Effective killing area of a bond void

Two wafers are bonded face to face, and a void is an unbonded circular patch of radius R in their interface. A die is a rectangle with sides a and b in the same plane. We adopt the rule that any overlap of a void with a die, including contact at a single point, kills the die. Voids may overlap one another, and their positions are independent of the die pattern. The density D counts void centres per unit area. The bond yield Y is the probability that no void overlaps a given die.

Problem 1. The killing region

Find the set K of positions of a void centre for which the void overlaps the die, and find its area A. Which rectangle of given area ab has the smallest A?

Solution. Place the die at |x| ≤ a/2, |y| ≤ b/2 and the void centre at (x, y). The squared distance from the centre to a point (x′, y′) of the die is (x − x′)² + (y − y′)². The two terms can be minimised separately, so the shortest distance is √(u² + v²), where

u = max(|x| − a/2, 0), v = max(|y| − b/2, 0).

Overlap is therefore equivalent to u² + v² ≤ R². This condition divides K into four kinds of pieces.

With u = v = 0 the centre lies on the die, of area ab.

With u = 0 and 0 < v ≤ R it lies in one of two strips along the sides of length a, of total area 2Ra.

With v = 0 and 0 < u ≤ R it lies in one of two strips along the sides of length b, of total area 2Rb.

With u > 0 and v > 0 it lies in one of four quarter discs of radius R centred on the corners, of total area πR².

The pieces are disjoint and form a rectangle with rounded corners. Their sum is the effective killing area

A = ab + 2R(a + b) + πR².  (1)

No step required R to be small compared with a or b.

For the shape, write a + b = 2√(ab) + (√a − √b)². At fixed ab and R, the last square is the one part of A that can vary, and it vanishes at a = b. The square die has the smallest killing area.

Problem 2. From area to yield

Let the void centres form a homogeneous Poisson process on the wafer W, of area S. This means that their number N has a Poisson distribution with mean DS and that, for given N, their positions are independent and uniform on W. Find Y for a die whose killing region lies entirely within W.

Solution. One void kills the die when its centre falls in K, which happens with probability p = A/S. All N voids miss with probability (1 − p)^N. Averaging over N = 0, 1, 2, … and summing the exponential series gives

Y = Σ exp(−DS) (DS)^N (1 − p)^N / N!
  = exp(−DS) exp[DS(1 − p)]
  = exp(−DSp).  (2)

The wafer area cancels in the product Sp = A, and Eq. (1) yields

Y = exp{−D[ab + 2R(a + b) + πR²]}.  (3)

The exponent DA is the mean number of voids that overlap the die.

Two limits follow. For R → 0 the voids become point defects, and the yield is Y₀ = exp(−Dab). For a = b = 0 the die shrinks to a point, and Eq. (3) gives the probability that this point is bonded. The mean unbonded fraction of the interface, at distances greater than R from the wafer edge, is thus

φ = 1 − exp(−DπR²).  (4)

Problem 3. The wafer edge

Keep the void centres confined to W, with the same density up to its boundary. Find the yield of a die that lies on the wafer but whose killing region may extend beyond it. For a circular wafer of radius L, give a condition on the distance s between the die centre and the wafer centre that ensures Eq. (3).

Solution. Let A′ be the area of the part of K inside W. One void now kills with probability p = A′/S, and Eq. (2) gives Y = exp(−DA′). The part of K inside W contains the die and is contained in K, so ab ≤ A′ ≤ A. Hence

exp(−DA) ≤ Y ≤ exp(−Dab).

Every point of K lies within R of a point of the die, and every point of the die lies within half a diagonal of the die centre. By the triangle inequality, K lies inside W if

s + ½√(a² + b²) + R ≤ L.  (5)

This sufficient condition holds for any orientation of the die, and it is the meaning we give to "away from the wafer edge".

Problem 4. Voids of different sizes

Let each void draw its radius from a common distribution, independently of its position and of the other voids. Suppose that the radii have an upper bound and that Eq. (5) holds for that bound. Find the yield in terms of the mean radius R₀ = ⟨R⟩ and the variance σ² = ⟨R²⟩ − R₀².

Solution. A void of radius R kills with probability A(R)/S, so a void of random radius kills with probability p = ⟨A⟩/S. The voids remain independent, and Eq. (2) gives Y = exp(−D⟨A⟩). Since Eq. (1) is quadratic in R,

⟨A⟩ = ab + 2R₀(a + b) + π⟨R²⟩ = A(R₀) + πσ².

Therefore

Y = exp[−DA(R₀)] exp(−πDσ²).  (6)

The first two moments of the radius determine the yield, and a spread about a fixed mean lowers it. For radii uniform between 0 and 2R₀, the second moment is ⟨R²⟩ = (2R₀)³/(3 × 2R₀) = 4R₀²/3, so that σ² = R₀²/3.

Problem 5. One void, several dies

Return to a single radius R, with 2R smaller than both a and b. Let the dies fill a rectangular grid with no gaps, away from the wafer edge. (a) Find the mean number of dies that one void overlaps. (b) Find the probability that two dies sharing a side of length b both survive.

Solution. (a) The void centre is uniformly distributed over the die in which it falls. Divide this die according to the number of dies overlapped.

A centre farther than R from all four sides gives one die. This region has area (a − 2R)(b − 2R).

A centre within R of one side and of no other gives two dies. These four strips have total area 2R(a − 2R) + 2R(b − 2R).

The remainder consists of four corner squares of side R, from which the void reaches two neighbours across the sides. If the centre is also within R of the corner, the void reaches the diagonal neighbour as well. The area for four dies is thus πR², and the area for three dies is (4 − π)R².

Weighting each area by its number of dies and dividing by ab gives the mean

m = [(a − 2R)(b − 2R) + 4R(a + b − 4R) + 3(4 − π)R² + 4πR²]/(ab)
  = [ab + 2R(a + b) + πR²]/(ab)
  = A/(ab).  (7)

There are Dab void centres per die on average, and each void overlaps m dies on average. The mean number of overlaps per die is Dab × m = DA, in agreement with Problem 2. The probability that a void overlaps more than one die is

q = 1 − (1 − 2R/a)(1 − 2R/b).  (8)

(b) Both dies survive when no void overlaps the combined rectangle with sides 2a and b. Equation (3) gives

Y₂ = exp{−D[2ab + 2R(2a + b) + πR²]}.

Dividing by the square of the single-die yield leaves

Y₂/Y² = exp[D(2Rb + πR²)].

The area 2Rb + πR² is the intersection of the two killing regions. The ratio exceeds 1 for positive D and R, so the survivals of neighbouring dies are positively correlated although the voids are independent.

Problem 6. A square memory die

A memory die has sides a = b = 5 mm and lies on a wafer of radius 150 mm. The voids have radius R = 50 µm. Take an assumed model density D = 0.5 cm⁻²; the yields below belong to this model.

(a) Find the killing area, the yield and a range of die positions for which they hold.
(b) Compare the yield loss with the unbonded fraction of the interface.
(c) Compare the effects of halving the radius, halving the density and spreading the radii uniformly between 0 and 2R.
(d) A stack has 8 bonded interfaces with independent void populations of this kind, and an overlap at any interface kills it. Find its yield, and the largest density that allows a stack yield of 0.9.

Solution. (a) The three terms of Eq. (1) are

die: a² = 25.0000 mm²,
strips: 4aR = 1.0000 mm²,
corners: πR² = 0.0079 mm².

Their sum is A = 26.0079 mm², which exceeds the die area by 4.03 %. The mean number of killing voids is DA = 0.1300, and Eq. (3) gives

Y = 0.8781,

compared with Y₀ = 0.8825 for point defects. By Eq. (5), this yield holds for die centres within 146.4 mm of the wafer centre. On a grid without gaps, Eqs. (7) and (8) show that a void overlaps 1.040 dies on average and that 3.96 % of the voids overlap more than one die.

(b) Equation (4) gives an unbonded fraction φ = 3.93 × 10⁻⁵, whereas the fraction of dies lost is 1 − Y = 0.122. The exponents of Eqs. (3) and (4) are in the ratio A/(πR²) = 3310. The loss is much larger than φ because each void acts through the area A, which is dominated by the area of the die.

(c) Halving the radius raises the yield to 0.8803, and no reduction of the radius at fixed D can raise it above Y₀. Halving the density raises it to √Y = 0.9370, which exceeds Y₀. For this die, removing half of the voids therefore gains more than shrinking all of them to points. For the uniform spread, with Eq. (5) satisfied at radius 2R, Eq. (6) adds πR²/3 = 0.00262 mm² to the killing area and lowers the yield by the fraction 1 − exp(−πDR²/3) = 1.31 × 10⁻⁵.

The void radius R is varied in the plot, which shows Eq. (3) for the 5 mm square die away from the wafer edge, at D = 0.5 cm⁻² and at half this density. At density D the yield levels off at Y₀ as the voids shrink, and at R = 50 µm it is already close to that limit. At half the density it stays above Y₀ until the killing area reaches twice the die area, at R = 1070 µm.

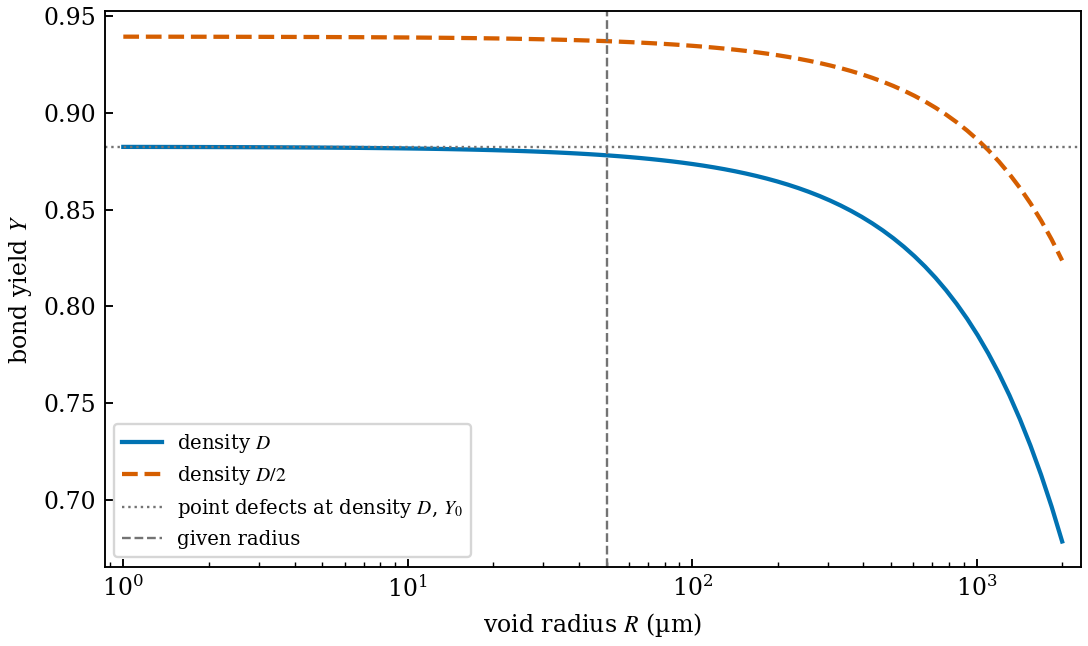

(d) The survival probabilities of n independent interfaces multiply, so the stack yield is

Yₙ = exp(−nDA).

For n = 8 this is 0.353. Taking the logarithm shows that a target yield Y* requires

D ≤ −ln Y* / {n[ab + 2R(a + b) + πR²]}.

For Y* = 0.9, the density of voids of radius 50 µm at each interface of the 5 mm square stack must not exceed 0.0506 cm⁻².